# Resonant frequency shift of a phononic cavity from two-level systems

A phononic cavity of frequency $f=\omega/2\pi$ stores part of its strain energy in material that contains two-level systems (TLS). Their thermal population changes the elastic modulus and hence $f$. With $\Delta f(T)=f(T)-f(0)$, the result derived below is

$$\frac{\Delta f}{f}=C\left\{\mathrm{Re}\,\psi\!\left(\frac12+\frac{\hbar\omega}{2\pi i k T}\right)-\ln\frac{\hbar\omega}{2\pi kT}\right\},$$

where $\psi$ is the digamma function, $k$ is Boltzmann's constant and $C$ is a dimensionless coupling strength defined in step 3.

## Premises

1. Each TLS has asymmetry $\Delta$ and tunnelling energy $\Delta_0$. A strain $e$ couples to it linearly with deformation energy $\gamma$:
$$H=\tfrac12(\Delta\sigma_z+\Delta_0\sigma_x)+\gamma e\,\sigma_z .$$
2. The number of TLS per volume in $d\Delta\,d\Delta_0$ is $P_0\,d\Delta\,d\Delta_0/\Delta_0$ for $\Delta\ge0$, $\Delta_0>0$. Both signs of $\Delta$ are counted together in $P_0$.
3. The TLS start in thermal equilibrium, do not interact with each other, and respond linearly to a weak strain.
4. Relaxation is switched off: the level populations do not follow the strain during a cycle.
5. The TLS energies extend far above $kT$ and $\hbar\omega$, so the upper limit of the thermal integral is taken to infinity.
6. The host has modulus $M$ and holds a fraction $F$ of the cavity's strain energy. $M$, $F$, $P_0$ and $\gamma$ do not depend on temperature, and the TLS shift is treated to first order.

## Step 1: The energy basis

Let $E=\sqrt{\Delta^2+\Delta_0^2}$ and define

$$s_z=\frac{\Delta\sigma_z+\Delta_0\sigma_x}{E},\qquad s_x=\frac{\Delta_0\sigma_z-\Delta\sigma_x}{E},\qquad s_y=-\sigma_y .$$

These operators obey the Pauli algebra, for example $[s_z,s_x]=2is_y$. Inverting the definitions gives $\sigma_z=(\Delta/E)s_z+(\Delta_0/E)s_x$, so

$$H=\frac E2 s_z+\gamma e\left(\frac{\Delta}{E}s_z+\frac{\Delta_0}{E}s_x\right).$$

In equilibrium $\langle s_x\rangle=\langle s_y\rangle=0$ and $\langle s_z\rangle=-\tanh(E/2kT)$.

The term in $e\,s_z$ multiplies $\langle s_x\rangle$ and $\langle s_y\rangle$ in the equations of motion. Both are already first order in $e$, so this term has no first-order effect. The change of $\langle s_z\rangle$ is also second order. Only the transverse drive $g=\gamma e\Delta_0/E$ remains.

## Step 2: Response of one TLS

From $d\langle A\rangle/dt=(i/\hbar)\langle[H,A]\rangle$, to first order,

$$\frac{d\langle s_x\rangle}{dt}=-\frac E\hbar\langle s_y\rangle,\qquad
\frac{d\langle s_y\rangle}{dt}=\frac E\hbar\langle s_x\rangle+\frac{2g}{\hbar}\tanh\frac{E}{2kT}.$$

Differentiate the first equation and insert the second:

$$\frac{d^2\langle s_x\rangle}{dt^2}+\frac{E^2}{\hbar^2}\langle s_x\rangle=-\frac{2gE}{\hbar^2}\tanh\frac{E}{2kT}.$$

For a drive $g\propto e^{-i\omega t}$ this gives

$$\langle s_x\rangle=-\frac{2gE}{E^2-\hbar^2\omega^2}\tanh\frac{E}{2kT}.$$

A drive switched on slowly from the distant past replaces $\omega$ by $\omega+i\eta$ with $\eta\to0^+$. By the Sokhotski–Plemelj theorem, the real part of the response, integrated over $E$, is then a principal value, written $\mathrm{P}\!\int$.

## Step 3: From one TLS to the cavity

The stress from a TLS is the expectation value of $\partial H/\partial e=\gamma\sigma_z$, per volume. Its part linear in $e$ is $\gamma(\Delta_0/E)\langle s_x\rangle$. Dividing by $e$ and summing over the TLS gives

$$\mathrm{Re}\,\delta M=-2\gamma^2P_0\;\mathrm{P}\!\!\int\! \frac{d\Delta\,d\Delta_0}{\Delta_0}\,\frac{\Delta_0^2}{E^2}\,\frac{E\tanh(E/2kT)}{E^2-\hbar^2\omega^2}.$$

At fixed $\Delta_0$, $d\Delta=E\,dE/\sqrt{E^2-\Delta_0^2}$. The integral over $\Delta_0$ becomes

$$\int_0^E\frac{\Delta_0\,d\Delta_0}{E\sqrt{E^2-\Delta_0^2}}=1 .$$

At fixed modal mass, $\omega^2$ is proportional to the modal stiffness, so the TLS contribution to the relative frequency is $F\,\mathrm{Re}\,\delta M/(2M)$. Define

$$C=\frac{F P_0\gamma^2}{M}.$$

The TLS contribution is then

$$\left(\frac{\delta f}{f}\right)_{T}=-C\;\mathrm{P}\!\!\int_0^{E_{\max}}\frac{E\tanh(E/2kT)}{E^2-\hbar^2\omega^2}\,dE .$$

At $T=0$ the hyperbolic tangent equals 1. Subtract that value, let $E_{\max}\to\infty$, and set $x=E/kT$ and $a=\hbar\omega/kT$:

$$\frac{\Delta f}{f}=C\,G(a),\qquad G(a)=\mathrm{P}\!\!\int_0^\infty\frac{x\,[1-\tanh(x/2)]}{x^2-a^2}\,dx .$$

The sign can be read from the integrand. Thermal population of TLS with $E>\hbar\omega$ raises the frequency, and population of those with $E<\hbar\omega$ lowers it.

## Step 4: The integral in closed form

For $b>0$ introduce the comparison integral

$$G_b=\int_0^\infty\frac{x[1-\tanh(x/2)]}{x^2+b^2}\,dx .$$

Since $1-\tanh(x/2)=2/(e^x+1)$, it obeys $0<G_b<\pi^2/(6b^2)$ and vanishes as $b\to\infty$. The difference splits into two convergent parts, $G-G_b=L-K$.

**The part without tanh.** An elementary primitive gives

$$L=\mathrm{P}\!\!\int_0^\infty\left[\frac{x}{x^2-a^2}-\frac{x}{x^2+b^2}\right]dx=\frac12\ln\left|\frac{x^2-a^2}{x^2+b^2}\right|\,\Bigg|_0^\infty=\ln\frac ba .$$

**The part with tanh.** $K$ is the same integral with the bracket multiplied by $\tanh(x/2)$. Use the partial-fraction series

$$\tanh\frac x2=\sum_{n=0}^\infty\frac{4x}{x^2+\nu_n^2},\qquad \nu_n=2\pi\left(n+\tfrac12\right).$$

The bracket falls as $x^{-3}$, while each series term and its derivative are bounded by a constant times $(1+x)/\nu_n^2$. Sum and principal-value integral may therefore be exchanged. For the first term of the bracket,

$$\frac{4x^2}{(x^2-a^2)(x^2+\nu_n^2)}=\frac{4}{a^2+\nu_n^2}\left[\frac{a^2}{x^2-a^2}+\frac{\nu_n^2}{x^2+\nu_n^2}\right].$$

The principal value of $\int_0^\infty dx/(x^2-a^2)$ is zero, so this integrates to $2\pi\nu_n/(\nu_n^2+a^2)$. The second term of the bracket integrates to $2\pi/(\nu_n+b)$. With $y=a/2\pi$ and $B=b/2\pi$,

$$K=\sum_{n=0}^\infty\left[\frac{n+\frac12}{(n+\frac12)^2+y^2}-\frac{1}{n+\frac12+B}\right].$$

The first fraction is $\mathrm{Re}\,[1/(n+\frac12-iy)]$. The digamma series

$$\psi(z)-\psi(w)=\sum_{n=0}^\infty\left[\frac1{n+w}-\frac1{n+z}\right]$$

then yields $K=\psi(\tfrac12+B)-\mathrm{Re}\,\psi(\tfrac12-iy)$. Therefore

$$G=G_b+\ln\frac ba-\psi\left(\tfrac12+B\right)+\mathrm{Re}\,\psi\left(\tfrac12-iy\right).$$

Let $b\to\infty$. Then $G_b\to0$ and $\psi(\frac12+B)-\ln B\to0$, which leaves

$$G=\mathrm{Re}\,\psi\left(\tfrac12-iy\right)-\ln y,\qquad y=\frac{\hbar\omega}{2\pi kT}.$$

Because $-iy=\hbar\omega/(2\pi ikT)$, this is the stated result.

## Step 5: Cold and warm limits

**Cold, $kT\ll\hbar\omega$.** The expansion $\psi(\frac12+z)=\ln z+1/(24z^2)+O(z^{-4})$ with $z=-iy$ gives

$$\frac{\Delta f}{f}\simeq-\frac{\pi^2}{6}\,C\left(\frac{kT}{\hbar\omega}\right)^2 .$$

The frequency first falls on warming.

**Warm, $kT\gg\hbar\omega$.** The digamma series gives

$$\mathrm{Re}\,\psi\left(\tfrac12-iy\right)-\psi\left(\tfrac12\right)=\sum_{n=0}^\infty\frac{y^2}{(n+\frac12)\left[(n+\frac12)^2+y^2\right]},$$

which lies between 0 and $7\zeta(3)y^2$, with $\zeta$ the Riemann zeta function. With $\psi(\frac12)=-\gamma_E-2\ln2$, where $\gamma_E$ is Euler's constant,

$$\frac{\Delta f}{f}\simeq C\left[\ln\frac{kT}{\hbar\omega}+\ln\frac\pi2-\gamma_E\right].$$

The frequency rises as $C\ln T$. Since $G$ is continuous, starts at zero, turns negative and later grows without bound, it has a minimum in between.

Step 5 is illustrated here by the full result and its warm limit, both divided by $C$ and plotted against $kT/\hbar\omega$, so that no other parameter enters. The full curve dips below zero, passes its minimum at $kT/\hbar\omega$ = 0.441 and then rises to join the logarithm. On the cold side the logarithm lies far below the full result.

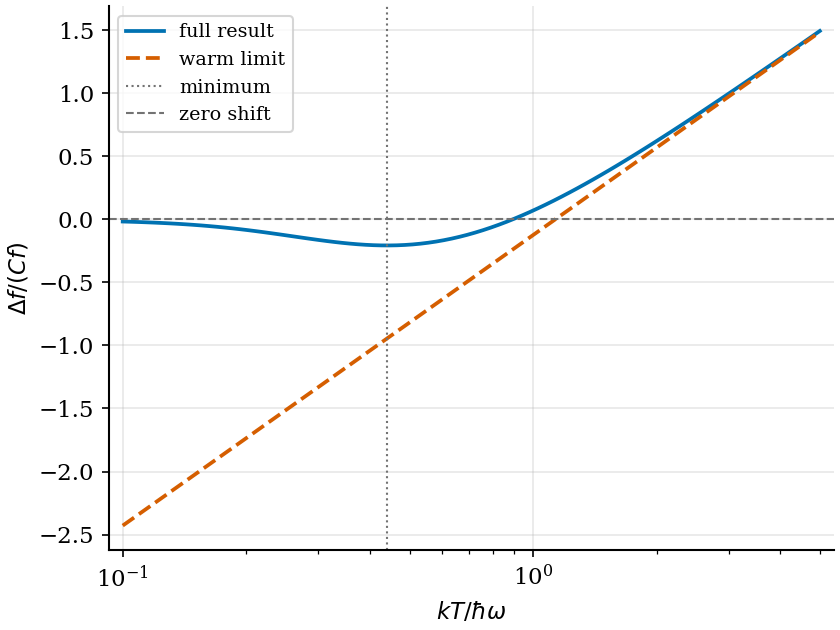

## Numerical illustration: a model cavity at 2 GHz

Take a model of a lithium niobate phononic cavity at 2 GHz, with TLS coupled through strain alone and an assumed $C$ of 10⁻⁵. All premises above are imposed at every temperature used. The shifts belong to this model.

The temperature scale is $\hbar\omega/k$ = 96.0 mK, and the frequency scale is $Cf$ = 20 kHz. The closed form gives:

| $T$ (mK) | $y=\hbar\omega/(2\pi kT)$ | $G$ | $\Delta f$ (kHz) |
|---:|---:|---:|---:|
| 20 | 0.764 | −0.0920 | −1.84 |
| 50 | 0.306 | −0.197 | −3.93 |
| 200 | 0.0764 | 0.657 | 13.1 |
| 500 | 0.0306 | 1.53 | 30.7 |

Numerical minimisation over $1/10\le kT/\hbar\omega\le2$ places the minimum at $kT/\hbar\omega$ = 0.441, which is 42.3 mK. The shift there is −4.15 kHz.

At 500 mK the logarithmic form gives 30.5 kHz. The bound from step 5 limits its error to 0.157 kHz. In the logarithmic regime, each tenfold rise in temperature adds $Cf\ln10$ = 46.1 kHz to the model cavity's frequency.